# Honeycomb bands and Dirac cones: limits and scaling

## Model and scales

I take an infinite honeycomb sheet with one orthonormal orbital per site, equal site energies set to zero, and hopping $-t$ ($t>0$) between nearest neighbours at distance $d$. For numbers I use a model of graphene with assumed $t=$ 2.7 eV and assumed $d=$ 1.42 Å, so every value below belongs to this model.

The bond vectors from A to B are $d(0,1)$ and $d(\pm\sqrt3/2,-1/2)$. With $f(\mathbf k)=\sum_j e^{i\mathbf k\cdot\boldsymbol\delta_j}$,

$$H=-t\begin{pmatrix}0&f\\ f^*&0\end{pmatrix},\qquad E=\pm t|f|,$$

$$|f|^2=1+4\cos^2 a+4\cos a\cos b,\qquad a=\tfrac{\sqrt3}{2}k_xd,\quad b=\tfrac32k_yd .$$

The energy scale is $t$ and the length scale is $d$. Dimensional analysis therefore gives

$$\frac{E}{t}=\Phi(\mathbf kd),\qquad g(E)=\frac{1}{td^2}\,G(\varepsilon),\qquad \varepsilon=\frac{|E|}{t},$$

where $g$ is the density of states per energy and area, spin included. A velocity must scale as $td/\hbar$. What remains is to find the pure numbers and the shape of $G$.

## Small momentum: the cone and its warping

At $\mathbf K=(4\pi/(3\sqrt3\,d),0)$ the three phases are $1,e^{\pm2\pi i/3}$ and sum to zero. I set $\mathbf k=\mathbf K+\mathbf q$, with $\mathbf q=q(\cos\theta,\sin\theta)$, and expand the phases to second order:

$$f=-\tfrac32qd\,e^{-i\theta}+\tfrac38(qd)^2e^{2i\theta}+O\big((qd)^3\big).$$

Taking the modulus,

$$|E|=\hbar vq\left[1-\tfrac14qd\cos3\theta+O\big((qd)^2\big)\right],\qquad v=\frac{3td}{2\hbar}.$$

Since $f(-\mathbf k)=f^*(\mathbf k)$, the point $\mathbf K'=-\mathbf K$ has the same cone with the opposite sign of the $\cos3\theta$ term. For the model, $v=$ 8.74 × 10⁵ m/s and $\hbar v=$ 0.575 eV nm.

On the cone $qd=2\varepsilon/3$, so the relative warping amplitude is $\varepsilon/6$ to leading order. At $|E|=$ 0.1 eV it is 0.617 %.

## Density of states below the saddle energy

Around $\mathbf K$ I put $u=-2\cos a$, which gives $|f|^2=1+u^2-2u\cos b$. For $0<\varepsilon<1$ the contour $|f|=\varepsilon$ is one closed pocket, with $|u-1|\le\varepsilon$ and half-width $b_0=\arccos[(1+u^2-\varepsilon^2)/(2u)]$. Its area is

$$S=\frac{8}{3\sqrt3\,d^2}\int b_0\,da,\qquad da=\frac{du}{\sqrt{4-u^2}} .$$

Two spins and two equal pockets give $g=\pi^{-2}\,dS/d|E|$. I differentiate $b_0$ and substitute $u=1+\varepsilon\sin s$:

$$G(\varepsilon)=\frac{16\,\varepsilon}{3\sqrt3\,\pi^2}\,J(\varepsilon),\qquad
J=\int_{-\pi/2}^{\pi/2}\frac{ds}{\sqrt{(1-\varepsilon\sin s)(3+\varepsilon\sin s)\left[(2+\varepsilon\sin s)^2-\varepsilon^2\right]}} .$$

**Small $\varepsilon$.** With $w=\varepsilon\sin s$, the product under the root is $12+4w-9w^2-3\varepsilon^2$ to second order. The integrand is then

$$\frac{1}{2\sqrt3}\left[1-\frac w6+\frac{5w^2}{12}+\frac{\varepsilon^2}{8}\right].$$

The linear term integrates to zero and $\sin^2s$ averages to $1/2$. Hence

$$g=\frac{2|E|}{\pi\hbar^2v^2}\left[1+\frac{\varepsilon^2}{3}+O(\varepsilon^4)\right].$$

The prefactor includes spin and valley. The warping is first order in $\varepsilon$, but its first-order effect on the pocket area cancels over $\theta$.

**$\varepsilon\to1$ from below.** Let $\eta=1-\varepsilon$. The integrand now peaks at both ends. With $\sigma$ the distance from an end, it tends to

- $1/(4\sqrt{\sigma^2+2\eta})$ near $s=\pi/2$;
- $1/(2\sqrt{\sigma^2+4\eta})$ near $s=-\pi/2$.

I cut at $\sigma_0$ with $\sqrt\eta\ll\sigma_0\ll1$. The ends contribute $\tfrac14\ln(2\sigma_0/\sqrt{2\eta})$ and $\tfrac12\ln(\sigma_0/\sqrt\eta)$. In the middle I set $\varepsilon=1$, where the integrand is $1/[(3+\sin s)\cos s]$, and partial fractions give $\tfrac38\ln(4/\sigma_0^2)-\tfrac18\ln2$. The cut cancels in the sum:

$$J\to\frac38\ln\frac4\eta,\qquad g\to\frac{2}{\sqrt3\,\pi^2td^2}\ln\frac{4}{1-\varepsilon}.$$

The divergence sits at the M points, where $|f|=1$ and the pockets touch. M lies $2\pi/(3\sqrt3\,d)$ from $\mathbf K$. The straight cone continued to M would give $\pi t/\sqrt3$ instead of $t$.

## The outer band edge

At small $k$, measured from $\Gamma$,

$$|f|=3-\tfrac34(kd)^2+\tfrac3{64}(kd)^4+O\big((kd)^6\big).$$

The upper band has its maximum $3t$ there, with a downward parabola of mass magnitude $2\hbar^2/(3td^2)=$ 0.933 $m_e$. With $\zeta=3-\varepsilon$, inversion gives $(kd)^2=\tfrac43\zeta+\tfrac19\zeta^2+O(\zeta^3)$. One pocket and two spins yield

$$g=\frac{2}{3\pi td^2}\left[1+\frac\zeta6+O(\zeta^2)\right],\qquad \zeta\to0^+,$$

and $g=0$ for $\varepsilon>3$. The edge is a step, and the lower band mirrors it at $-3t$.

## Each parameter in turn

**Hopping $t$, at fixed $E\neq0$ and $d$.**

- Large $t$: $g\to8|E|/(9\pi t^2d^2)$, with relative correction $E^2/(3t^2)$.
- $t\to|E|$ from above: the logarithm takes over.
- $t\to|E|/3$ from above: $g\to2/(\pi|E|d^2)$.
- $t<|E|/3$: no states at this energy.

**Bond length $d$, at fixed $t$.**

- At fixed $E$, $g\propto d^{-2}$ for every $d$, because $G$ does not contain $d$.
- At fixed $q$ and small $d$, $|E|\to\tfrac32tqd$, with relative correction $-\tfrac14qd\cos3\theta$.
- At large $d$ this linear growth must stop: three unit phases bound $|E|$ by $3t$, which the linear form exceeds for $qd>2$.

**Continuum limit, $d\to0$ at fixed $v$.** Now $t=2\hbar v/(3d)\to\infty$. The warping vanishes as $qd$, and the correction to $g$ vanishes as $\tfrac34(|E|d/\hbar v)^2$. The pure cone remains at every fixed energy.

## Crossovers

I set a tolerance $p$ on each leading relative correction and solve for the energy. For the model I choose $p=$ 5 %.

| Law | Condition | Boundary in the model (eV) |
|---|---|---|
| isotropic cone | $\varepsilon<6p$ | 0.810 |
| linear density of states | $\varepsilon<\sqrt{3p}$ | 1.05 |
| separate K and K′ pockets | $\varepsilon<1$ | 2.7 |
| constant density at the top | $3-6p<\varepsilon<3$ | 7.29 |

For $p<1/12$ we have $6p<\sqrt{3p}$. The contours then lose their circular shape before the density of states leaves its straight line.

## Numbers for the density of states

All densities are in eV⁻¹ nm⁻².

| Energy (eV) | Linear | With $\varepsilon^2/3$ | Full integral | Logarithmic form |
|---|---|---|---|---|
| 0.1 | 0.192 | 0.193 | 0.193 | – |
| 1 | 1.92 | 2.01 | 2.02 | – |
| 2.6 | 5.00 | 6.55 | 9.85 | 10.1 |

At 1 eV the corrected cone lies nearer to the full integral than the linear law does. At 2.6 eV the logarithmic form lies nearer than the corrected cone, so between these two energies the better description passes from the expansion about K to the one about the saddle.

The full integral is compared with the linear law, the corrected cone and the logarithmic form by plotting $g$ against energy below the saddle, with $t=$ 2.7 eV and $d=$ 1.42 Å held fixed. The full curve first follows the two cone forms, then rises above them and approaches the logarithmic form from below as the energy nears $t$.

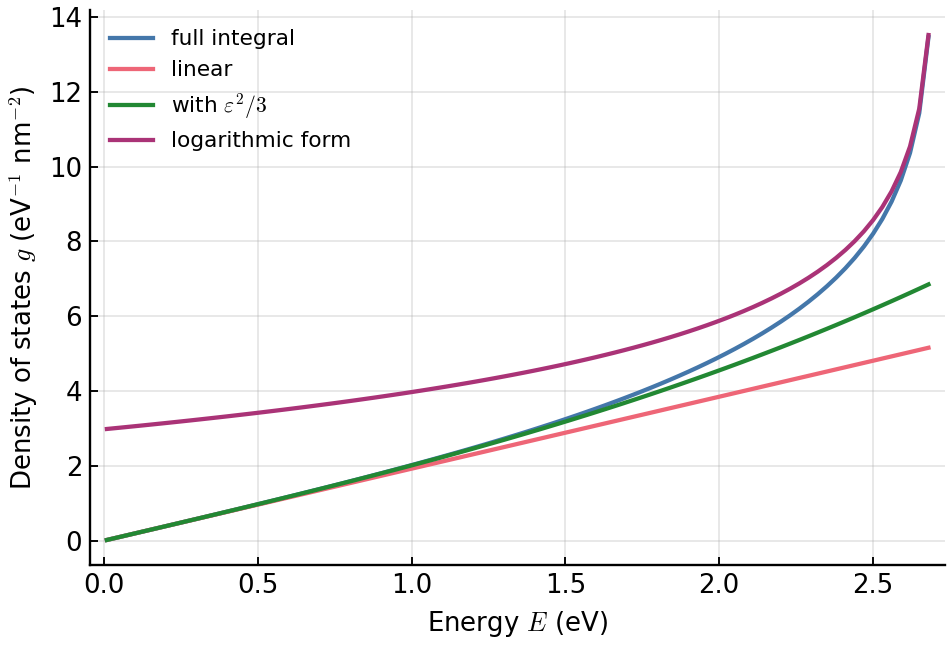

